# How the resonance of a thin metal wire responds to change

## The question

An infinitely long metal wire of radius $a$ lies along the $z$ axis in a transparent host. A plane wave arrives at right angles to the axis, with its electric field across the wire. It is tuned to the resonance at which the permittivity of the metal is minus that of the host. We change one thing at a time: the polarisation, the host, the radius, the damping, the temperature or the pressure. In which direction, and by how much, do the resonance frequency, the absorption and the scattering move?

Each case is answered twice, first by reasoning from the thin-wire limit and then by calculation from the series solution for the cylinder.

## Conventions

- Fields vary as $e^{-i\omega t}$, so an absorbing medium has $\operatorname{Im}\varepsilon>0$.
- Both media are non-magnetic, isotropic and local, and they meet at a sharp boundary. The metal has relative permittivity $\varepsilon(\omega)$. The host has a real, frequency-independent relative permittivity $\varepsilon_m>0$.
- The wavenumber in the host is $k=\sqrt{\varepsilon_m}\,\omega/c$, the size parameter is $x=ka$, and the relative index $m$ obeys $m^2=\varepsilon/\varepsilon_m$.
- $J_n$ and $Y_n$ are Bessel functions, and $H_n=J_n+iY_n$ is the outgoing Hankel function. A prime is a derivative with respect to the argument.
- An efficiency $Q$ is the power scattered or absorbed per unit length, divided by the incident intensity and by the diameter $2a$. The labels $\parallel$ and $\perp$ mean an electric field along and across the axis.

## The series solution

At normal incidence each polarisation is described by one scalar $\psi$ that obeys the Helmholtz equation: $E_z$ in the parallel case and $H_z$ in the perpendicular case. In polar coordinates $(\rho,\phi)$ the incident wave of unit amplitude is $e^{ik\rho\cos\phi}=\sum_n i^nJ_n(k\rho)e^{in\phi}$, with $n$ running over all integers. Adding an outgoing wave outside and a regular wave inside gives

$$\psi_{\rm out}=\sum_n i^n\left[J_n(k\rho)-c_nH_n(k\rho)\right]e^{in\phi},\qquad \psi_{\rm in}=\sum_n i^nd_nJ_n(mk\rho)\,e^{in\phi}.$$

The tangential fields are continuous at $\rho=a$. For $E_z$ this makes $\psi$ and $\partial_\rho\psi$ continuous. For $H_z$ it makes $\psi$ and $\partial_\rho\psi$ divided by the local permittivity continuous. Both cases read

$$J_n(x)-c_nH_n(x)=d_nJ_n(mx),\qquad J_n'(x)-c_nH_n'(x)=s\,d_nJ_n'(mx),$$

with $s=m$ for the parallel and $s=1/m$ for the perpendicular polarisation. Eliminating $d_n$ gives

$$c_n=\frac{J_n(mx)J_n'(x)-sJ_n'(mx)J_n(x)}{J_n(mx)H_n'(x)-sJ_n'(mx)H_n(x)}=\frac{N_n}{N_n+iM_n}.\tag{1}$$

Here $N_n$ is the numerator, and $M_n$ is the same expression with $Y_n(x)$ and $Y_n'(x)$ in place of $J_n(x)$ and $J_n'(x)$. We write $c_n=b_n$ for $s=m$ and $c_n=a_n$ for $s=1/m$. In both cases $c_{-n}=c_n$.

Far from the wire $|H_n(k\rho)|^2\to2/(\pi k\rho)$, so harmonic $n$ scatters a power $(4/k)|c_n|^2$ per unit length and unit intensity. Since $J_n=(H_n+H_n^*)/2$ for real argument, that harmonic has incoming amplitude $1/2$ and outgoing amplitude $1/2-c_n$. The power absorbed from it is the difference, $(4/k)(1/4-|1/2-c_n|^2)$. Dividing by $2a$ and summing,

$$Q_{\rm sca}=\frac2x\Big(|c_0|^2+2\sum_{n\ge1}|c_n|^2\Big),\qquad Q_{\rm abs}=\frac2x\sum_{n=-\infty}^{\infty}\left(\operatorname{Re}c_n-|c_n|^2\right).\tag{2}$$

## The thin-wire limit

Let $x\to0$ at fixed $m^2\neq-1$. The leading terms $J_0(z)\simeq1$, $J_0'(z)\simeq-z/2$, $J_1(z)\simeq z/2$ and $Y_0'(z)=-Y_1(z)\simeq2/(\pi z)$ give

- for the parallel case, $N_0\simeq(m^2-1)x/2$ and $M_0\simeq2/(\pi x)$;
- for the perpendicular case, $N_1\simeq(m^2-1)x/(4m)$ and $M_1\simeq(m^2+1)/(\pi mx)$.

Therefore

$$b_0\simeq-\frac{i\pi x^2}{4}(m^2-1),\qquad a_1\simeq-\frac{i\pi x^2}{4}\beta,\qquad \beta=\frac{m^2-1}{m^2+1}=\frac{\varepsilon-\varepsilon_m}{\varepsilon+\varepsilon_m}.$$

Apart from $a_{-1}=a_1$, the other coefficients are of order $x^4$ or higher. To leading order, (2) becomes

$$Q_{\rm sca}^{\parallel}=\frac{\pi^2x^3}{8}|m^2-1|^2,\qquad Q_{\rm sca}^{\perp}=\frac{\pi^2x^3}{4}|\beta|^2,\tag{3}$$

$$Q_{\rm abs}^{\parallel}=\frac{\pi x}{2}\operatorname{Im}m^2,\qquad Q_{\rm abs}^{\perp}=\pi x\operatorname{Im}\beta=\frac{2\pi x\operatorname{Im}m^2}{|m^2+1|^2}.\tag{4}$$

The denominator of $\beta$ vanishes at $\varepsilon=-\varepsilon_m$. This is the resonance, and it belongs to the perpendicular polarisation.

### Power laws for a Drude metal

Take a metal with background permittivity $\varepsilon_\infty$, plasma frequency $\omega_p$ and damping rate $\gamma$:

$$\varepsilon(\omega)=\varepsilon_\infty-\frac{\omega_p^2}{\omega^2+i\gamma\omega}.$$

Define $D=\varepsilon_\infty+\varepsilon_m$, $f=2\varepsilon_m/D$ and $\omega_0=\omega_p/\sqrt D$, and let $x_0$ be the size parameter at $\omega_0$. Substitution gives

$$m^2+1=\frac2f\,\frac{\omega^2+i\gamma\omega-\omega_0^2}{\omega^2+i\gamma\omega},\qquad \beta=1-f+\frac{f\omega_0^2}{\omega_0^2-\omega^2-i\gamma\omega}.\tag{5}$$

By (4) the absorption line is

$$Q_{\rm abs}^{\perp}=Q_A\,\frac{\gamma^2\omega^2}{(\omega_0^2-\omega^2)^2+\gamma^2\omega^2}.$$

It peaks at $\omega_0$ with height $Q_A$, has full width $\gamma$ at half height, and has area $\pi\gamma Q_A/2$. At the peak $\beta=1-f+if\omega_0/\gamma$. For $\gamma|1-f|\ll f\omega_0$ the imaginary part dominates, and (3) gives the scattering efficiency $Q_S$ at resonance. The two heights are

$$Q_A=\frac{\pi fx_0\omega_0}{\gamma}=\frac{2\pi\,\varepsilon_m^{3/2}a\,\omega_p^2}{c\,\gamma D^2},\qquad Q_S=\frac{x_0Q_A^2}{4}=\frac{\pi^2\varepsilon_m^{7/2}a^3\omega_p^5}{c^3\gamma^2D^{9/2}}.\tag{6}$$

The table lists the logarithmic derivatives. Each entry is the fractional response to a small fractional increase of the parameter in its row.

| Parameter | $\omega_0$ | $Q_A$ | $Q_S$ |
|---|---|---|---|
| $\varepsilon_m$ | $-f/4$ | $3/2-f$ | $7/2-9f/4$ |
| $a$ | $0$ | $1$ | $3$ |
| $\gamma$ | $0$ | $-1$ | $-2$ |
| $\omega_p$ | $1$ | $2$ | $5$ |

### The first correction in the radius

Near resonance the leading term of $M_1$ is small, so the next one has to be kept. Use $J_1(z)\simeq(z/2)(1-z^2/8)$ and $Y_1(x)\simeq-2/(\pi x)+(x/\pi)(L-1/2)$, where $L=\ln(x/2)+C_E$ and $C_E$ is Euler's constant. Then

$$\pi mxM_1\simeq m^2\left[1-\frac{m^2x^2}{8}+\frac{x^2}{2}\Big(L+\frac12\Big)\right]+1-\frac{3m^2x^2}{8}-\frac{x^2}{2}\Big(L-\frac12\Big).$$

Setting $m^2=-1$ in the terms of order $x^2$ leaves $\pi mxM_1\simeq m^2+1+x^2\Lambda$ with $\Lambda=\ln(2/x)-C_E+1/4$. To the same order $\pi mxN_1\simeq-\pi x^2/2$.

For $\gamma$ and $|\omega-\omega_0|$ small compared with $\omega_0$, equation (5) reduces to $m^2+1\simeq4(\omega-\omega_0+i\gamma/2)/(f\omega_0)$. With $x$ and $\Lambda$ taken at $\omega_0$, equation (1) becomes

$$a_1\simeq\frac{i\gamma_r/2}{\omega-\omega_r+i(\gamma+\gamma_r)/2},\qquad \omega_r=\omega_0\Big(1-\frac{fx_0^2\Lambda}{4}\Big),\qquad \gamma_r=\frac{\pi fx_0^2\omega_0}{4}.\tag{7}$$

A finite radius thus lowers the resonance frequency and adds a radiative width $\gamma_r$. At $\omega_r$ the coefficient is $a_1=\eta/(1+\eta)$, where $\eta=\gamma_r/\gamma$. The terms $n=\pm1$ of (2) then give

$$Q_{\rm abs}^{\perp}=\frac{Q_A}{(1+\eta)^2},\qquad Q_{\rm sca}^{\perp}=\frac{Q_S}{(1+\eta)^2},\qquad \eta=\frac{Q_S}{Q_A}\propto\frac{\varepsilon_m^2a^2\omega_p^3}{\gamma D^{5/2}}.\tag{8}$$

Equations (7) and (8) rest on $x_0\ll1$ and $\gamma\ll f\omega_0$. The power laws (6) for the heights need $\eta\ll1$ as well.

## The reference wire

The wire has radius 2 nm. Its metal is a model with the assumed parameters $\varepsilon_\infty$ = 4, $\hbar\omega_p$ = 9 eV and $\hbar\gamma$ = 100 meV, and the host has an assumed $\varepsilon_m$ = 2. For heating and compression we give the wire the expansion coefficient and elastic constants of silver. All optical results below belong to this model.

These inputs give $\hbar\omega_0$ = 3.674 eV, $f$ = 0.667, $x_0$ = 0.0527 and $\Lambda$ = 3.31. The radiative width is $\hbar\gamma_r$ = 5.34 meV, so $\eta$ = 0.0534.

The series calculation evaluates (1) numerically at finite $x$. For $\gamma=0$ and $m^2<0$ the ratio $M_1/N_1$ is real, so $|a_1|$ reaches its largest value, 1, where $M_1=0$. We call the root next to $\omega_0$ the series resonance frequency $\omega_s$. The efficiencies follow from (2) at $\omega_s$, with the damping restored and the sum taken over $|n|\le2$. For the thickest wire treated with the series below, the terms $n=\pm3$ would add a fraction 8 × 10⁻⁷ to the absorption.

| Quantity | Thin limit (6) | Corrected, (7) and (8) | Series |
|---|---|---|---|
| Resonance energy minus $\hbar\omega_0$ (meV) | 0 | −5.62 | −5.62 |
| $Q_{\rm abs}^{\perp}$ | 4.05 | 3.65 | 3.66 |
| $Q_{\rm sca}^{\perp}$ | 0.216 | 0.195 | 0.196 |

## Change 1: turn the electric field along the wire

**Reasoning.** A field along the axis is tangential to the surface and therefore continuous, so the field inside a thin wire equals the incident field. For a field across the axis, the electrostatic solution for a cylinder gives an inner field larger by the factor $2/|m^2+1|$. Absorption goes as the square of the inner field, so turning the polarisation removes the resonant enhancement. Equations (3) and (4) give

$$\frac{Q_{\rm abs}^{\parallel}}{Q_{\rm abs}^{\perp}}=\frac{|m^2+1|^2}{4},\qquad \frac{Q_{\rm sca}^{\parallel}}{Q_{\rm sca}^{\perp}}=\frac{|m^2+1|^2}{2}.$$

At $\omega_0$, equation (5) gives $|m^2+1|^2/4=\gamma^2/[f^2(\omega_0^2+\gamma^2)]$. The absorption should fall by a factor of 600 and the scattering by a factor of 300.

**Calculation.** The series with $b_n$, taken at the same frequency $\omega_s$ as the reference, gives factors of 551 and 276. Both are smaller than predicted, because radiative damping has already lowered the perpendicular efficiencies by the factor $(1+\eta)^2$ in (8).

## Change 2: raise the permittivity of the host

Let $\varepsilon_m$ rise from 2 to an assumed 2.2.

**Reasoning.** The resonance now needs a more negative $\varepsilon$. The real part of the Drude permittivity increases with frequency, so the resonance moves down. The exponent of $Q_A$ is $3/2-f$, which is positive for $\varepsilon_m<3\varepsilon_\infty$, and that of $Q_S$ is positive for $f<14/9$. Both conditions hold here, so both heights should rise. With $\omega_0=\omega_p/\sqrt D$ and (6), the predicted shift is -59.7 meV, the absorption gains 8.0 % and the scattering gains 20.4 %.

**Calculation.** The series gives a shift of -60.3 meV and gains of 6.8 % and 19.0 %. The gains fall short of the power laws because $\eta$ rises too, to 0.0595. Including this through (8) gives 6.8 % and 19.1 %.

## Change 3: double the radius

**Reasoning.** The condition $\varepsilon=-\varepsilon_m$ contains no length, so the thin limit predicts no shift. The absorbed power per unit length grows with the cross-sectional area, as $a^2$. The scattered power grows with the square of the induced dipole per unit length, as $a^4$. After division by the diameter, the absorption efficiency should double and the scattering efficiency should grow by a factor of 8.

Equations (7) and (8) amend this in two ways. First, the downward displacement from $\omega_0$ is multiplied by $4(1-\ln2/\Lambda)$, so the line moves by -12.2 meV. Second, $\eta$ is multiplied by 4, so both growth factors are multiplied by $[(1+\eta)/(1+4\eta)]^2$. They become 1.51 and 6.03.

**Calculation.** For a radius of 4 nm the series gives a shift of -12.1 meV. The absorption efficiency grows by a factor of 1.52 and the scattering efficiency by a factor of 6.06.

**Where the sign turns.** In (8) the peak absorption efficiency varies as $a/(1+\eta)^2$ with $\eta\propto a^2$. Its logarithmic derivative with respect to $a$ is $1-4\eta/(1+\eta)$, which changes sign at $\eta=1/3$. For the model this puts the largest peak absorption efficiency at a radius of 5.0 nm.

How thick can the wire be before the power laws (6) fail? The figure compares them with the corrected heights (8) as the radius varies, at fixed $\hbar\gamma$ = 100 meV and $\varepsilon_m$ = 2 for the reference metal, with the series results at 2 and 4 nm as points. Radiative damping pulls both efficiencies ever further below the straight lines of the thin limit, so that the absorption passes through its broad maximum while the scattering keeps rising and overtakes it at $\eta=1$, near 8.7 nm.

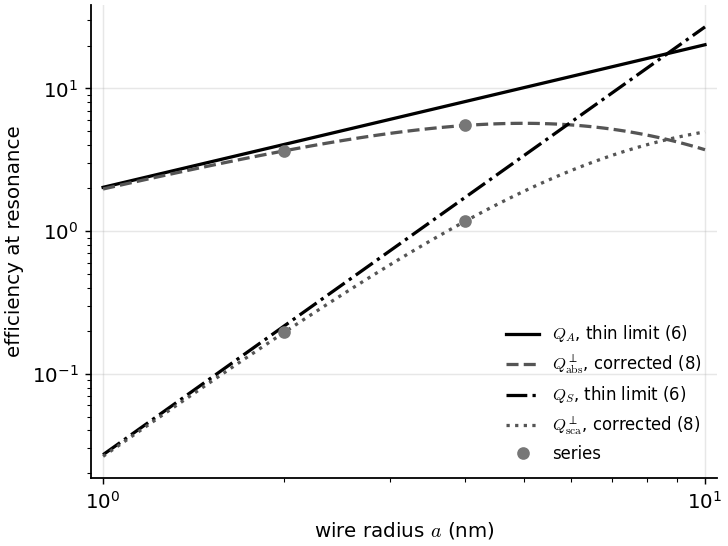

## Change 4: double the damping

**Reasoning.** At resonance, $|m^2+1|$ and $\operatorname{Im}m^2$ are both proportional to $\gamma$ for $\gamma\ll\omega_0$. Doubling $\gamma$ halves the inner field and doubles the loss per unit squared field. The peak absorption should therefore halve, and the scattering should fall to a quarter. The thin-limit line keeps its centre, doubles its width and keeps its area. Equation (8) multiplies both ratios by $[(1+\eta)/(1+\eta/2)]^2$, which gives 0.526 and 0.263.

**Calculation.** With $\hbar\gamma$ = 200 meV the series gives ratios of 0.526 for absorption and 0.263 for scattering. The lossier metal absorbs less at the peak.

**Where the sign turns.** By (8) the peak absorption is proportional to $\gamma/(\gamma+\gamma_r)^2$, which is largest at $\gamma=\gamma_r$. Doubling $\gamma$ raises it when $2(\gamma+\gamma_r)^2>(2\gamma+\gamma_r)^2$, that is, when $\eta>\sqrt2$. For the same wire with an assumed $\hbar\gamma$ = 1 meV, $\eta$ is 5.34, so the response should reverse. Equation (8) predicts that doubling this smaller damping multiplies the absorption by 1.49, and the series gives 1.49.

## Change 5: let the wire expand on heating

Warm the wire by 100 K and let it expand freely. We isolate the effect of the strain by holding $\varepsilon_\infty$, $\gamma$ and $\varepsilon_m$ fixed. The number of conduction electrons is also fixed, and $\omega_p^2$ is taken proportional to their density.

The compiled linear expansion coefficient of fcc silver is $\alpha_L$ = 18.9 ppm/K at 293 K (Kaye and Laby Online, NPL). Taken as constant over the interval, it gives a linear strain $u=\alpha_L\Delta T$ of 0.189 %.

**Reasoning.** The radius grows as $1+u$, while the volume grows as $(1+u)^3$ and so $\omega_p$ falls as $(1+u)^{-3/2}$. Combining the rows for $a$ and $\omega_p$ in the table of exponents gives

$$\omega_0\propto(1+u)^{-3/2},\qquad Q_A\propto(1+u)^{-2},\qquad Q_S\propto(1+u)^{-9/2}.\tag{9}$$

The dilution of the electrons outweighs the growth of the radius, so all three quantities should fall. The predicted shift is -10.4 meV. The predicted changes are -0.38 % in absorption and -0.85 % in scattering.

The diameter and the length of a marked piece of wire each grow as $1+u$. Their product cancels the factor $(1+u)^{-2}$ in $Q_A$, so in the thin limit that piece absorbs the same peak power as before.

**Calculation.** With the new radius and plasma frequency, the series gives a shift of -10.4 meV. The efficiencies change by -0.33 % and -0.80 %. The losses are smaller than those of (9) because $\eta$ falls as $(1+u)^{-5/2}$.

## Change 6: compress the wire

Apply a hydrostatic pressure $P$ = 1 GPa, with the same quantities held fixed as in Change 5. In a linearly elastic cubic crystal the three normal strains are then equal, and Hooke's law reads $-P=(C_{11}+2C_{12})u$. The compiled room-temperature constants of silver are $C_{11}$ = 123.99 GPa and $C_{12}$ = 93.67 GPa (Blaschke). They give a strain of −0.321 %.

**Reasoning.** Equation (9) applies with negative $u$. The electrons are packed more densely, so the resonance moves up and both heights rise. The predicted shift is 17.8 meV, with gains of 0.65 % in absorption and 1.46 % in scattering.

**Calculation.** The series gives a shift of 17.7 meV and gains of 0.56 % and 1.38 %.

Heating and pressure enter the model through the same variable $u$. To first order in the strain, a pressure $P=(C_{11}+2C_{12})\alpha_L\Delta T$, here 0.588 GPa, therefore undoes the whole effect of Change 5.

## Telling the changes apart

The table collects the series results for the perpendicular polarisation, each relative to the reference wire. The shift for the damping is zero because neither $\omega_r$ nor $\omega_s$ contains $\gamma$.

| Change | Shift (meV) | Factor in $Q_{\rm abs}$ | Factor in $Q_{\rm sca}$ | Factor in $Q_{\rm sca}/Q_{\rm abs}$ |
|---|---|---|---|---|
| Host permittivity raised | -60.3 | 1.068 | 1.190 | 1.114 |
| Radius doubled | -12.1 | 1.515 | 6.059 | 3.999 |
| Damping doubled | 0 | 0.526 | 0.263 | 0.500 |
| Thermal expansion | -10.4 | 0.997 | 0.992 | 0.995 |
| Compression | 17.7 | 1.006 | 1.014 | 1.008 |

Three of these changes have their own pattern of signs. Extra damping lowers both heights without a shift, expansion lowers both with a downward shift, and compression raises both with an upward shift.

The host and the radius share a pattern, since each raises both heights and moves the line down. Each also raises the ratio of scattering to absorption, which equals $\eta$ by (8). They are separated by comparing the shift with the change in this ratio. The shift divided by the change in $\ln(Q_{\rm sca}/Q_{\rm abs})$ is −558 meV for the change of host, but −8.72 meV for the doubling of the radius.